Dear Marta,

The central line of a block copolymer confined between two trench walls wanders thermally, and its mean square displacement follows from two elastic moduli, the temperature and the trench width. The five problems below build that result and then put numbers to your trench.

The conventions are these. The lamellae stand upright and run along $y$; the walls are at $x=0$ and $x=W$. The field $u(x,y)$ is the displacement of the lamellae along $x$, taken as uniform through the film thickness. It moves both edges of a line together, so it describes placement and not line width. The energy is quadratic,
\begin{equation}
F=\frac12\int_0^L\!dy\int_0^W\!dx\,\left[B\,(\partial_x u)^2+K\,(\partial_y^2u)^2\right],\qquad u(0,y)=u(W,y)=0 ,
\label{energy}
\end{equation}
with $B,K>0$. Both moduli refer to film area: $B$ is an energy per area, and $K$, which multiplies a squared curvature, is an energy. The trench has length $L$ with periodic ends, and $L\to\infty$ is taken in Problem 2.

\section*{Problem 1: The modes of the trench}

Find the normal modes of \eqref{energy} and their thermal amplitudes at temperature $T$.

\textbf{Solution.} Sine functions satisfy the pinning at both walls, so write
\begin{equation}
u(x,y)=\sum_{n=1}^{\infty}\sum_q a_{nq}\,\sin(k_nx)\,e^{iqy},\qquad k_n=\frac{n\pi}{W},
\end{equation}
where $q$ runs over the integer multiples of $2\pi/L$ and $a_{n,-q}=a_{nq}^*$ keeps $u$ real. The integrals of $\sin^2(k_nx)$ and $\cos^2(k_nx)$ over the width both equal $W/2$, and cross terms between different $n$ vanish. The integral over $y$ gives a factor $L$. Hence
\begin{equation}
F=\frac{WL}{4}\sum_{n,q}\left(Bk_n^2+Kq^4\right)|a_{nq}|^2 .
\end{equation}
For $q\neq0$ the terms $q$ and $-q$ are equal and together cost $\frac{WL}{2}(Bk_n^2+Kq^4)|a_{nq}|^2$. This is quadratic in two real variables, the real and imaginary parts of $a_{nq}$, so classical equipartition gives it the mean value $k_BT$. For $q=0$ there is one real variable, one term with prefactor $WL/4$, and mean energy $k_BT/2$. Both cases yield
\begin{equation}
\langle|a_{nq}|^2\rangle=\frac{2k_BT}{WL\,(Bk_n^2+Kq^4)} .
\label{amp}
\end{equation}

\section*{Problem 2: Summing along the trench}

Sum over $q$ for a long trench. Find also how far along $y$ the displacement of one mode stays correlated, and use this to say what ``long'' means.

\textbf{Solution.} Different modes are uncorrelated, so \eqref{amp} gives
\begin{equation}
\langle u(x,y)\,u(x,0)\rangle=\frac{2k_BT}{W}\sum_{n=1}^{\infty}\sin^2(k_nx)\;\frac1L\sum_q\frac{e^{iqy}}{Bk_n^2+Kq^4} .
\end{equation}
As $L\to\infty$ the average over $q$ becomes the integral
\begin{equation}
I_n(y)=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{e^{iqy}}{Bk_n^2+Kq^4} .
\end{equation}
Define $\ell_n=(K/Bk_n^2)^{1/4}$. For $y\ge0$ close the contour in the upper half plane, where the poles are $q=(\pm1+i)/(\sqrt2\,\ell_n)$. Their residues add up to
\begin{equation}
I_n(y)=\frac{\ell_n^3}{2\sqrt2\,K}\,e^{-s}(\cos s+\sin s),\qquad s=\frac{|y|}{\sqrt2\,\ell_n} .
\label{corr}
\end{equation}
The correlation therefore decays over the length $\sqrt2\,\ell_n$. Since $\ell_n\propto n^{-1/2}$, the mode $n=1$ has the longest reach. At $y=0$,
\begin{equation}
I_n(0)=\frac{1}{2\sqrt2\,K^{1/4}(Bk_n^2)^{3/4}} ,
\label{I0}
\end{equation}
and the variance at any position across the trench is
\begin{equation}
\langle u^2(x)\rangle=\frac{k_BT\,W^{1/2}}{\sqrt2\,\pi^{3/2}K^{1/4}B^{3/4}}\sum_{n=1}^{\infty}\frac{\sin^2(n\pi x/W)}{n^{3/2}} .
\label{profile}
\end{equation}

For finite $L$, Poisson summation replaces $I_n(0)$ by $\sum_m I_n(mL)$ over all integers $m$. Because $|\cos s+\sin s|\le\sqrt2$, the terms with $m\neq0$ change the variance of mode $n$ by a fraction of at most
\begin{equation}
2\sqrt2\sum_{m=1}^{\infty}e^{-mz}=\frac{2\sqrt2}{e^{z}-1},\qquad z=\frac{L}{\sqrt2\,\ell_n} .
\end{equation}
This bound is largest for $n=1$. With periodic ends, a trench of ten decay lengths $\sqrt2\,\ell_1$ thus has the long-trench variance to within 0.013 per cent.

\section*{Problem 3: The midline}

Evaluate \eqref{profile} at $x=W/2$. What share of the variance belongs to the lowest mode?

\textbf{Solution.} At the midline $\sin^2(n\pi/2)$ is 1 for odd $n$ and 0 for even $n$. The even terms of $\zeta(3/2)=\sum_n n^{-3/2}$ sum to $2^{-3/2}\zeta(3/2)$. Removing them leaves
\begin{equation}
\sum_{n\ \mathrm{odd}}n^{-3/2}=\left(1-2^{-3/2}\right)\zeta(3/2) .
\end{equation}
The midline variance is therefore
\begin{equation}
\sigma^2\equiv\langle u^2(W/2)\rangle=C\,\frac{k_BT\,W^{1/2}}{K^{1/4}B^{3/4}},\qquad
C=\frac{(1-2^{-3/2})\,\zeta(3/2)}{\sqrt2\,\pi^{3/2}}=0.2145 .
\label{result}
\end{equation}
The sum converges without a short-wave cutoff, so no molecular length enters. With $\lambda=\sqrt{K/B}$, a length, the same result reads
\begin{equation}
\sigma^2=C\,\frac{k_BT}{B}\sqrt{\frac{W}{\lambda}} ,
\label{lambda}
\end{equation}
in which the dimensions are plain: $k_BT/B$ is an area and the root is a pure number.

The term $n=1$ contributes 1 to the odd sum. Its share of the variance is $1/[(1-2^{-3/2})\zeta(3/2)]$, or 59.2 per cent. In this mode all lines bow to the same side, with the largest amplitude at the centre.

The standard deviation grows as $W^{1/4}$. Doubling the trench width at fixed moduli and temperature multiplies $\sigma$ by $2^{1/4}=1.19$.

\section*{Problem 4: Five separate lines}

The field $u(x,y)$ treats $x$ as continuous. Replace it by five lines with period $L_0=W/5$, centred at $x_j=(j+\frac12)L_0$ with $j=0,\dots,4$, and find the variance of the middle one.

\textbf{Solution.} Let $u_j(y)$ be the displacement of line $j$. A gap $L_0$ between neighbours acts as a spring of stiffness $B/L_0$ per length of line. The gap between an outer line and its wall is $L_0/2$, so that spring has stiffness $2B/L_0$. Each line carries the bending modulus $KL_0$ of its strip of film. The energy is
\begin{equation}
F_5=\frac12\int dy\left[\frac{B}{L_0}\sum_{i,j}u_iM_{ij}u_j+KL_0\sum_j(u_j'')^2\right],
\end{equation}
\begin{equation}
M=\begin{pmatrix}3&-1&0&0&0\\-1&2&-1&0&0\\0&-1&2&-1&0\\0&0&-1&2&-1\\0&0&0&-1&3\end{pmatrix}.
\end{equation}
The vectors $v_j=\sin[n\pi(j+\frac12)/5]$ with $n=1,\dots,5$ solve the eigenvalue problem. In the interior, $2v_j-v_{j-1}-v_{j+1}=s_n^2v_j$ with $s_n=2\sin(n\pi/10)$. At the ends, the sine continued past the wall obeys $v_{-1}=-v_0$ and $v_5=-v_4$, which turns the 2 on the diagonal into the 3 of the outer lines.

The squared norm of $v$ is $5/2$ for $n<5$ and 5 for $n=5$. On the middle line $v_2=\sin(n\pi/2)$, so odd $n$ contribute, with weights $2/5$, $2/5$ and $1/5$ for $n=1,3,5$. Each mode brings $k_BT$ times the integral \eqref{I0}, with $Bk_n^2$ replaced by $Bs_n^2/L_0$ and $K$ by $KL_0$. The result is
\begin{equation}
\sigma_5^2=C_5\,\frac{k_BT\,L_0^{1/2}}{K^{1/4}B^{3/4}},\qquad
C_5=\frac{1}{2\sqrt2}\left[\frac25\left(s_1^{-3/2}+s_3^{-3/2}\right)+\frac15\,s_5^{-3/2}\right]=0.3848 .
\label{five}
\end{equation}
In the same units, \eqref{result} with $W=5L_0$ has the coefficient $\sqrt5\,C=0.4795$. The ratio $\sigma_5^2/\sigma^2$ is 0.802, whatever the moduli and the temperature. The continuum formula thus overstates the variance of the five-line model by 24.6 per cent.

\section*{Problem 5: Your trench}

Apply the result to PS-b-PMMA of lamellar period 28 nm in a trench 140 nm wide. How far does the central line wander, and how strongly does the answer depend on the moduli?

\textbf{Solution.} The width holds $W/L_0=5$ periods. Assume that the PMMA block wets both walls, so that half a PMMA domain lies against each. The PS domains are then centred at $(j+\frac12)L_0$, and the third is centred at $W/2=70$ nm. The central line is a PS line on the midline, as \eqref{result} requires.

The remaining inputs are assumed model parameters: $T=500$ K, $B=0.015$ J/m$^2$ and $K=0.9$ eV. The numbers that follow belong to this model and are not measured properties of the copolymer. They give $\lambda=3.10$ nm and $k_BT/B=0.460$ nm$^2$, and \eqref{lambda} yields
\begin{equation}
\sigma^2=0.663\ \mathrm{nm}^2,\qquad \sigma=0.814\ \mathrm{nm},\qquad 3\sigma=2.44\ \mathrm{nm} .
\end{equation}
A quadratic energy makes $u$ Gaussian, so at a given point along the trench the line centre lies within $3\sigma$ of the midline with a probability of 99.7 per cent.

With five separate lines, \eqref{five} gives $\sigma_5=0.729$ nm and $3\sigma_5=2.19$ nm.

The decay length of the lowest mode is $\sqrt2\,\ell_1=\sqrt{2\lambda W/\pi}=16.6$ nm. Ten of these, 166 nm, make the trench long in the sense of Problem 2.

For your own moduli, use $\sigma\propto T^{1/2}B^{-3/8}K^{-1/8}$. Halving $B$ at fixed $K$ multiplies $\sigma$ by 1.30; halving $K$ at fixed $B$ multiplies it by 1.09. To first order, a relative error in $B$ therefore shifts $\sigma$ three times as much as the same relative error in $K$.

The wander $3\sigma$ of the central line, from \eqref{lambda}, is plotted against $B$ for three values of $K$, with $W=140$ nm and $T=500$ K held fixed. Both moduli span a factor of 9. Along each curve $3\sigma$ falls by a factor of 2.28, but from the top curve to the bottom one, at the same $B$, only by a factor of 1.32.

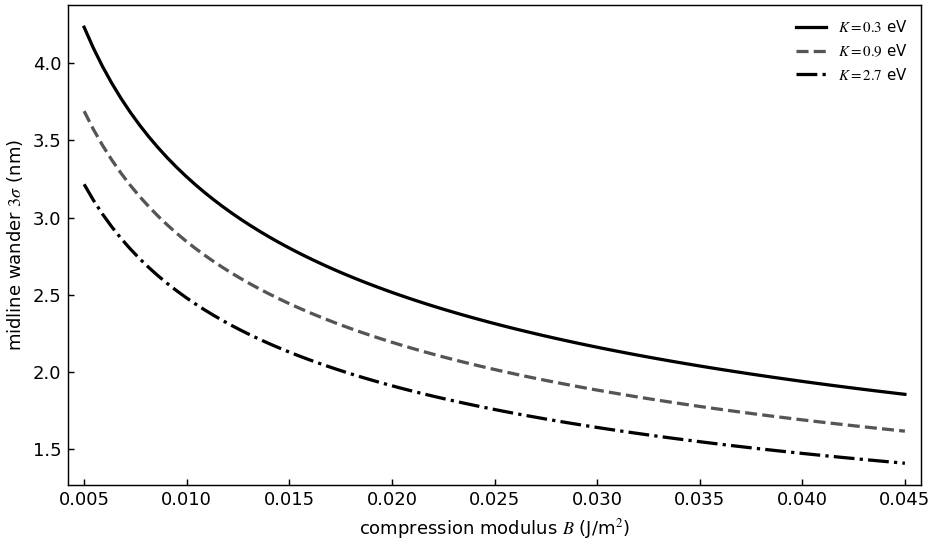

Yours,

Tomas